\paragraph{On the statement.} Let a dopant diffuse into a semi-infinite semiconductor wafer, $x\ge 0$, with diffusivities that do not depend on concentration. In stage one the surface is held at $c_s$ and the wafer starts empty. In stage two a cap seals the surface. Write $A=D_1t_1$, $B=D_2t_2>0$. The starting profile of stage two is $c_s\,\mathrm{erfc}(x/2\sqrt A)$, and the final one is
\begin{equation}
c(x)=\frac{2c_s}{\pi}\int_0^U\frac{e^{-\beta(1+u^2)}}{1+u^2}\,du,\qquad U=\sqrt{A/B},\quad \beta=\frac{x^2}{4(A+B)}. \label{gen}
\end{equation}
A lattice of four planes shows where the integral comes from.

\paragraph{On the smallest model.} Put planes at $x=ih$, $i=0,1,2,\dots$, and choose the time step $\tau$ of each stage so that $D\tau=h^2/4$. The discretised diffusion equation is then
\begin{equation}
c_i'=\tfrac14c_{i-1}+\tfrac12c_i+\tfrac14c_{i+1},\qquad c_{-1}=c_1, \label{rule}
\end{equation}
where the mirror condition seals the surface. Stage one consists of $p$ fills, each of which restores $c_0=c_s$, with one step between successive fills. Stage two is $q$ steps without a fill. Take $p=q=2$ and measure $c$ in units of $c_s$:
\begin{equation}
(1,0,0,0)\to(\tfrac12,\tfrac14,0,0)\xrightarrow{\text{fill}}(1,\tfrac14,0,0)\to(\tfrac58,\tfrac38,\tfrac1{16},0)\to(c_0,c_1,c_2,c_3).
\end{equation}
The last step gives $c_0=\tfrac12$; the table below lists all four values. Plane 0 owns half a cell, so the dose is $h(c_0/2+c_1+c_2+c_3)$. It equals $\tfrac34hc_s$ both before and after the sealed stage.

\paragraph{On the size of each fill.} A unit amount put on plane 0 becomes, after $k$ sealed steps,
\begin{equation}
w_i(k)=4^{-k}\binom{2k}{k+i},\qquad u_k\equiv w_0(k),
\end{equation}
because Pascal's rule, used twice, reproduces \eqref{rule}. If fill $j$ adds $f_j$, holding the surface at 1 requires $\sum_{j=0}^n f_ju_{n-j}=1$ for every $n$ from 0 to $p-1$. For $|z|<1$ the generating function of $u_k$ is $(1-z)^{-1/2}$, and that of the right-hand side is $(1-z)^{-1}$. Hence $f_j=u_j$, and the final profile in closed form is
\begin{equation}
\frac{c_i}{c_s}=\sum_{j=0}^{p-1}u_j\,w_i(p+q-1-j). \label{lat}
\end{equation}

\paragraph{On the passage to the integral.} Set $A=ph^2/4$ and $B=qh^2/4$. Stage one has $p-1$ steps, and $(p-1)/p\to1$ as $p$ grows. Let $h\to0$ at fixed $A$, $B$ and $x$. With $s=jh^2/4$, $u_j\sim(\pi j)^{-1/2}$ and $w_i(k)\sim(\pi k)^{-1/2}e^{-i^2/k}$, the sum \eqref{lat} becomes
\begin{equation}
c(x)=\frac{c_s}{\pi}\int_0^A\frac{e^{-x^2/4(A+B-s)}}{\sqrt{s(A+B-s)}}\,ds. \label{flux}
\end{equation}
The substitution $u^2=s/(A+B-s)$ gives $ds/\sqrt{s(A+B-s)}=2\,du/(1+u^2)$, and \eqref{gen} follows.

\paragraph{On checking the result directly.} Each Gaussian in \eqref{flux}, with its factor $(A+B-s)^{-1/2}$, obeys $\partial c/\partial B=\partial^2c/\partial x^2$ and has zero slope at $x=0$. As $B\to0$ at fixed $x>0$, $U\to\infty$ and the integral in \eqref{gen} tends to $\tfrac{\pi}{2}\mathrm{erfc}\sqrt\beta$: both expressions have the $\beta$-derivative $-\tfrac12\sqrt{\pi/\beta}\,e^{-\beta}$ and vanish as $\beta\to\infty$. The starting profile is recovered.

\paragraph{On the arctangent.} At $x=0$ equation \eqref{gen} gives $c(0)=(2c_s/\pi)\arctan U$. For $U=1$ this is $c_s/2$. The lattice gives the same value for every $p=q$: the terms $u_ju_{2p-1-j}$ with $j=0,\dots,2p-1$ add up to 1 and are symmetric under $j\to2p-1-j$, so the first $p$ of them add up to $\tfrac12$. For $U^2=p/q=\tfrac13$ the continuum gives $c(0)=c_s/3$, while the lattice gives 0.3223$\,c_s$ for $p=2$, $q=6$ and 0.3322$\,c_s$ for $p=20$, $q=60$.

\paragraph{On the numbers.} Assume a model dopant with $D_1=1$ and $D_2=4$ nm$^2$/s, and stages of $t_1=3600$ and $t_2=900$ s. Then $U=1$, and $p=q=2$ fixes $h=84.9$ nm.

\begin{center}
\begin{tabular}{cccc}
$i$ & $x$ (nm) & $c/c_s$, four planes & $c/c_s$, \eqref{gen}\\ \hline
0 & 0 & 0.500000 & 0.5000\\
1 & 84.9 & 0.359375 & 0.3645\\
2 & 170 & 0.125000 & 0.1449\\
3 & 255 & 0.015625 & 0.0333
\end{tabular}
\end{center}

The continuum dose, $2c_s\sqrt{A/\pi}$, is 0.798$\,hc_s$, against $\tfrac34hc_s$ on the lattice.

\paragraph{On the Gaussian limit.} Let $U\to0$ at fixed $\beta$. The integrand in \eqref{gen} tends to $e^{-\beta}$, so
\begin{equation}
c(x)\to\frac{2c_s}{\pi}\,U\,e^{-\beta}\to\frac{Q}{\sqrt{\pi B}}\,e^{-x^2/4B},\qquad Q=2c_s\sqrt{A/\pi},
\end{equation}
where the arrows mean that the ratio of the two sides tends to 1. The lattice counterpart is a single fill: for $p=1$ the sum \eqref{lat} has one term, the binomial profile $c_i=c_s\,w_i(q)$.

The plot below shows the profile of the model dopant before and after the sealed stage, the four-plane values and the Gaussian $Q\,e^{-x^2/4B}/\sqrt{\pi B}$, all for $A=B=3600$ nm$^2$. The sealed stage lowers the concentration near the surface and raises it deeper in the wafer, and the four planes already follow the final profile closely. At $U=1$ the Gaussian is not yet a good substitute: it lies too high at the surface and too low in the tail.

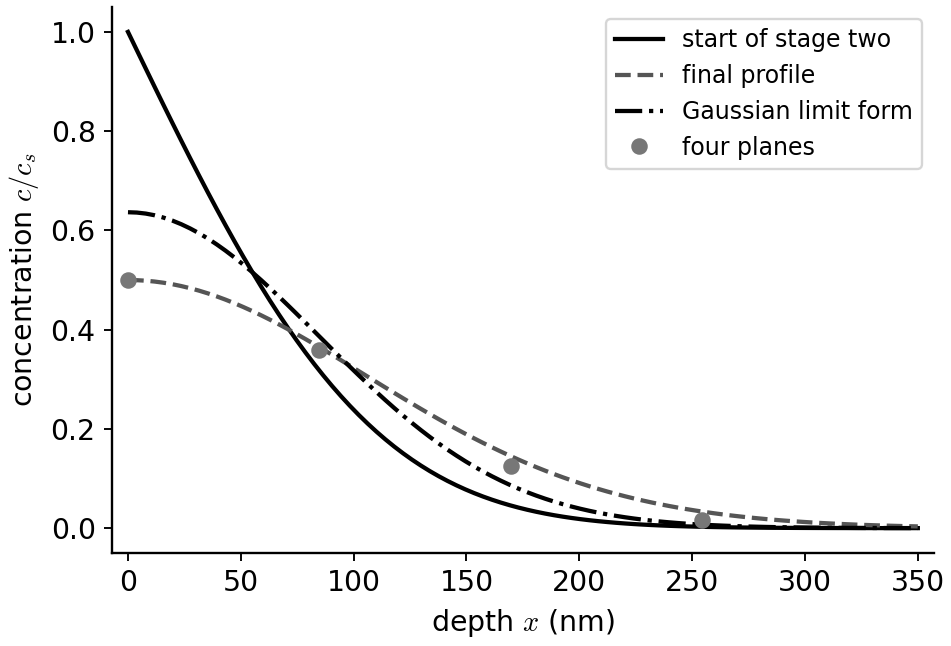

